\appendix
\section{Centre and width of a Condon band between quadratic surfaces}

\subsection{Premises}

Two Born--Oppenheimer states, g and e, have harmonic potentials in the same $N$ vibrational coordinates and share one kinetic energy. We set $\hbar=1$, so that frequencies are energies, and write $\beta=1/k_BT$. With $\mathbf Q$ the mass-weighted normal coordinates of the lower state and $\mathbf P$ their momenta,
\begin{equation}
\begin{aligned}
H_g&=\tfrac12\mathbf P^2+\tfrac12\mathbf Q^{\mathsf T}\omega^2\mathbf Q,\\
H_e&=\tfrac12\mathbf P^2+E_0+\tfrac12(\mathbf Q-\mathbf d)^{\mathsf T}K(\mathbf Q-\mathbf d),
\qquad K=J^{\mathsf T}\Omega^2J .
\end{aligned}
\end{equation}
The diagonal matrices $\omega$ and $\Omega$ hold the positive frequencies of the two states. The upper minimum lies at $\mathbf d$ with energy $E_0$, and the orthogonal Duschinsky matrix $J$ defines the upper normal coordinates $J(\mathbf Q-\mathbf d)$. The difference of the Hamiltonians is the gap function
\begin{equation}\label{eq:gap}
\Delta V=H_e-H_g=E_v+\mathbf g\cdot\mathbf Q+\tfrac12\mathbf Q^{\mathsf T}\Delta K\,\mathbf Q ,
\end{equation}
with vertical energy $E_v=E_0+\tfrac12\mathbf d^{\mathsf T}K\mathbf d$, gradient $\mathbf g=-K\mathbf d$ and curvature change $\Delta K=K-\omega^2$.

The eigenstates $|i\rangle$ of $H_g$ have thermal populations $p_i=e^{-\beta E_i}/Z$, and the transition dipole is nonzero and independent of $\mathbf Q$ (Condon premise). The band is defined as the distribution of transition energies to the eigenstates $|f\rangle$ of $H_e$,
\begin{equation}\label{eq:band}
I(E)=\sum_{i,f}p_i\,|\langle f|i\rangle|^2\,\delta(E-E_f+E_i),
\end{equation}
without line broadening and without the photon-energy factor of the absorption cross-section. Completeness of the $|f\rangle$ gives it unit area. Its mean $\bar E$ is called the band centre, and its variance is $\sigma^2$.

\subsection{The general sum rules}

Equation~\eqref{eq:gap} gives $\langle f|\Delta V|i\rangle=(E_f-E_i)\langle f|i\rangle$. Multiplying this relation by $\langle i|f\rangle$, or by its own complex conjugate, and summing over $f$ and over the populations yields
\begin{equation}
\int E\,I(E)\,dE=\langle\Delta V\rangle,\qquad
\int E^2I(E)\,dE=\langle\Delta V^2\rangle ,
\end{equation}
where the brackets denote the thermal average in the lower state. In that state the $Q_k$ are independent Gaussian variables with zero mean and variance
\begin{equation}
s_k=\langle Q_k^2\rangle=\frac{1}{2\omega_k}\coth\frac{\beta\omega_k}{2}.
\end{equation}
Odd averages vanish, which removes the cross term of the linear and quadratic parts of $\Delta V$. Wick's theorem gives
\begin{equation}
\langle Q_kQ_lQ_mQ_n\rangle=s_ks_m\delta_{kl}\delta_{mn}
+s_ks_l(\delta_{km}\delta_{ln}+\delta_{kn}\delta_{lm}).
\end{equation}
The first pairing cancels when $\langle\Delta V\rangle^2$ is subtracted, and the other two contribute equally because $\Delta K$ is symmetric. Hence
\begin{align}
\bar E&=E_v+\tfrac12\sum_k\Delta K_{kk}\,s_k ,\label{eq:mean}\\
\sigma^2&=\sum_kg_k^2s_k+\tfrac12\sum_{k,l}(\Delta K_{kl})^2s_ks_l .\label{eq:var}
\end{align}
Under the premises above these rules hold at any temperature and for any displacement, frequency change and rotation.

\subsection{Two modes in closed form}

An off-diagonal element of $\Delta K$ requires two modes, so $N=2$ is the smallest model containing every kind of term in Eq.~\eqref{eq:var}. Take $\omega_1>\omega_2$, $\Omega_1>\Omega_2$, $0\le\theta\le\pi/2$ and
\begin{equation}
\mathbf d=\begin{pmatrix}d\\0\end{pmatrix},\qquad
J=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}.
\end{equation}
With $L=\Omega_1^2-\Omega_2^2$, the upper force constants are
\begin{equation}\label{eq:K}
K_{11}=\Omega_1^2-L\sin^2\theta,\quad
K_{22}=\Omega_2^2+L\sin^2\theta,\quad
K_{12}=L\sin\theta\cos\theta .
\end{equation}

We solve this model without the sum rules, through the Laplace transform of Eq.~\eqref{eq:band} for $0<\lambda<\beta$:
\begin{equation}
G(\lambda)=\int I(E)\,e^{-\lambda E}dE
=Z^{-1}\,\mathrm{Tr}\!\left[e^{-(\beta-\lambda)H_g}e^{-\lambda H_e}\right].
\end{equation}
Here $Z^{-1}=\prod_k2\sinh(\beta\omega_k/2)$, and for $\lambda\to0$ the cumulant expansion reads $\ln G=-\lambda\bar E+\tfrac12\lambda^2\sigma^2+O(\lambda^3)$. For one oscillator $h$ of frequency $w$, Mehler's formula is
\begin{equation}
\langle Q|e^{-\tau h}|Q'\rangle=\sqrt{\frac{w}{2\pi\sinh w\tau}}\,
\exp\!\left[-\frac w2\left(x^2\tanh\frac{w\tau}{2}+y^2\coth\frac{w\tau}{2}\right)\right],
\end{equation}
with $x=(Q+Q')/\sqrt2$ and $y=(Q-Q')/\sqrt2$. The four oscillators in the trace therefore bring the coefficients
\begin{equation}
\begin{aligned}
a_k&=\omega_k\tanh\frac{(\beta-\lambda)\omega_k}{2},&
b_k&=\omega_k\coth\frac{(\beta-\lambda)\omega_k}{2},\\
A_k&=\Omega_k\tanh\frac{\lambda\Omega_k}{2},&
B_k&=\Omega_k\coth\frac{\lambda\Omega_k}{2},
\end{aligned}
\end{equation}
which we collect in diagonal matrices $a$, $b$, $A$, $B$. The trace separates into a Gaussian integral over $\mathbf x$ with matrix $a+J^{\mathsf T}AJ$ and one over $\mathbf y$ with matrix $b+J^{\mathsf T}BJ$. The displacement enters the first, whose upper-state part is centred at $\sqrt2\,\mathbf d$. For diagonal $u$ and $v$ define
\begin{equation}
\begin{aligned}
D(u,v)=\det(1+uJ^{\mathsf T}vJ)
={}&1+(u_1v_1+u_2v_2)\cos^2\theta\\
&+(u_1v_2+u_2v_1)\sin^2\theta+u_1u_2v_1v_2 .
\end{aligned}
\end{equation}
The two determinants are then $a_1a_2X$ and $B_1B_2Y$, with $X=D(a^{-1},A)$ and $Y=D(b,B^{-1})$. Completing the square in $\mathbf x$ and collecting the prefactors gives the transform of the whole band:
\begin{equation}\label{eq:G}
G(\lambda)=\frac{C}{\sqrt{XY}}\;e^{-\lambda E_0-\Phi},
\end{equation}
\begin{equation}
\begin{aligned}
C&=\prod_{k=1}^2\frac{\sinh(\beta\omega_k/2)}{\sinh[(\beta-\lambda)\omega_k/2]\,\cosh(\lambda\Omega_k/2)},\\
\Phi&=\frac{d^2}{X}\left(A_1\cos^2\theta+A_2\sin^2\theta+\frac{A_1A_2}{a_2}\right).
\end{aligned}
\end{equation}

To expand it, put $r_k=\omega_k^2s_k^2-\tfrac14$. Then $1/a_k=b_k/\omega_k^2=2(s_k+\lambda r_k)+O(\lambda^2)$, while $A_k=\lambda\Omega_k^2/2$ and $1/B_k=\lambda/2$ up to terms of order $\lambda^3$. Through order $\lambda^2$,
\begin{equation}
\begin{aligned}
\ln C&=\sum_k\left[\lambda\omega_k^2s_k+\lambda^2\left(\tfrac12\omega_k^2r_k-\tfrac18\Omega_k^2\right)\right],\\
\ln X&=\sum_kK_{kk}(\lambda s_k+\lambda^2r_k)-\tfrac12\lambda^2\sum_{k,l}K_{kl}^2s_ks_l,\\
\ln Y&=\sum_k\left[\lambda\omega_k^2s_k+\lambda^2\left(\omega_k^2r_k-\tfrac12\omega_k^4s_k^2\right)\right],\\
\Phi&=\tfrac12\lambda K_{11}d^2-\tfrac12\lambda^2d^2\left(K_{11}^2s_1+K_{12}^2s_2\right).
\end{aligned}
\end{equation}
In $\ln G$ the terms $\omega_k^2r_k$ cancel. The terms $-\Omega_k^2/8$ cancel against the constant part of $-K_{kk}r_k/2$, because $K_{11}+K_{22}=\Omega_1^2+\Omega_2^2$. What remains is
\begin{equation}\label{eq:mean2}
\bar E=E_0+\tfrac12K_{11}d^2+\tfrac12(K_{11}-\omega_1^2)s_1+\tfrac12(K_{22}-\omega_2^2)s_2
\end{equation}
and $\sigma^2=\sigma_{\rm lin}^2+\sigma_{\rm diag}^2+\sigma_{\rm mix}^2$, with
\begin{equation}\label{eq:var2}
\begin{aligned}
\sigma_{\rm lin}^2&=d^2\left(K_{11}^2s_1+K_{12}^2s_2\right),\\
\sigma_{\rm diag}^2&=\tfrac12(K_{11}-\omega_1^2)^2s_1^2+\tfrac12(K_{22}-\omega_2^2)^2s_2^2,\\
\sigma_{\rm mix}^2&=K_{12}^2s_1s_2 .
\end{aligned}
\end{equation}
In this model $E_v=E_0+\tfrac12K_{11}d^2$, $\mathbf g=-d\,(K_{11},K_{12})^{\mathsf T}$ and $\Delta K_{12}=K_{12}$, and the off-diagonal element occurs twice in the double sum. Equations~\eqref{eq:mean2} and \eqref{eq:var2} thus coincide term by term with Eqs.~\eqref{eq:mean} and \eqref{eq:var}.

\subsection{Sign of the shift}

By Eq.~\eqref{eq:mean}, the centre lies below $E_v$ when $\sum_k\Delta K_{kk}s_k<0$. This holds at every temperature if $\Delta K$ is negative semidefinite and nonzero, as it is when modes soften without rotating. With rotation, Eqs.~\eqref{eq:K} and \eqref{eq:mean2} give
\begin{equation}
\bar E-E_v=-\tfrac12\sum_{k=1}^2(\omega_k^2-\Omega_k^2)s_k+\tfrac12L(s_2-s_1)\sin^2\theta .
\end{equation}
Since $s_k$ decreases with $\omega_k$, we have $s_2>s_1$, and rotation raises the centre relative to $E_v$. Even with both frequencies lowered, the centre lies above $E_v$ for $\theta>\theta_c$, where
\begin{equation}\label{eq:crit}
\sin^2\theta_c=\frac{(\omega_1^2-\Omega_1^2)s_1+(\omega_2^2-\Omega_2^2)s_2}{L(s_2-s_1)},
\end{equation}
provided the right side is less than one.

\subsection{A model oxide defect}

Consider a model point defect in a gate oxide with two local vibrations. Its assumed parameters are $\omega_1=120$~meV, $\omega_2=50$~meV, $\Omega_1=105$~meV, $\Omega_2=45$~meV, $E_v=3$~eV and a reduced displacement $\omega_1d^2/2=1$. The temperature is 300~K. Table~\ref{tab:moments} compares the derivatives of $\ln G$ at $\lambda\to0$ with the sum rules for three assumed angles, with $E_0$ adjusted to keep $E_v$ fixed.

\begin{table}[h]
\centering
\caption{Centre and width of the model band at 300~K.}
\label{tab:moments}
\begin{tabular}{llrrr}
\hline
Quantity & Source & $\theta=0^\circ$ & $\theta=20^\circ$ & $\theta=45^\circ$\\
\hline
$\bar E-E_v$ (meV) & Eq.~\eqref{eq:G} & -10.35 & -5.54 & 10.20\\
$\bar E-E_v$ (meV) & Eq.~\eqref{eq:mean} & -10.35 & -5.54 & 10.20\\
$\sigma_{\rm lin}^2$ (meV$^2$) & Eq.~\eqref{eq:var2} & 8605.3 & 8906.1 & 7529.8\\
$\sigma_{\rm diag}^2$ (meV$^2$) & Eq.~\eqref{eq:var2} & 123.0 & 206.8 & 2009.6\\
$\sigma_{\rm mix}^2$ (meV$^2$) & Eq.~\eqref{eq:var2} & 0 & 475.5 & 1150.9\\
$\sigma$ (meV) & Eq.~\eqref{eq:G} & 93.43 & 97.92 & 103.39\\
$\sigma$ (meV) & Eq.~\eqref{eq:var} & 93.43 & 97.92 & 103.39\\
\hline
\end{tabular}
\end{table}

The two routes agree at each angle. At $\theta=45^\circ$ the term $\sigma_{\rm mix}^2$ supplies 10.8\% of the variance, and the centre lies above the vertical energy although both modes soften. Equation~\eqref{eq:crit} places the model's sign change at $\theta_c=30.1^\circ$ at 300~K, and at $36.8^\circ$ for $T\to0$, where $s_k=1/2\omega_k$. For an angle between these two values, warming from zero to 300~K carries the band centre from below the vertical energy to above it.

The plot below shows $\bar E-E_v$ from Eq.~\eqref{eq:mean} against $\theta$ for $T\to0$, 300~K and 600~K, with the four frequencies held at their assumed values. Each curve starts below zero, where softening acts alone, and rises linearly in $\sin^2\theta$. Warming deepens the initial downward shift but strengthens the rotation term by a larger factor, so the zero crossing moves to smaller angles.

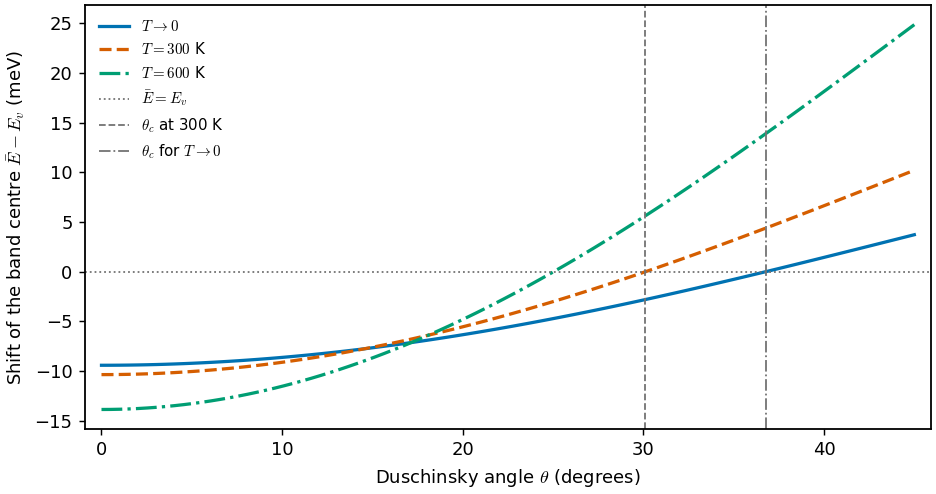

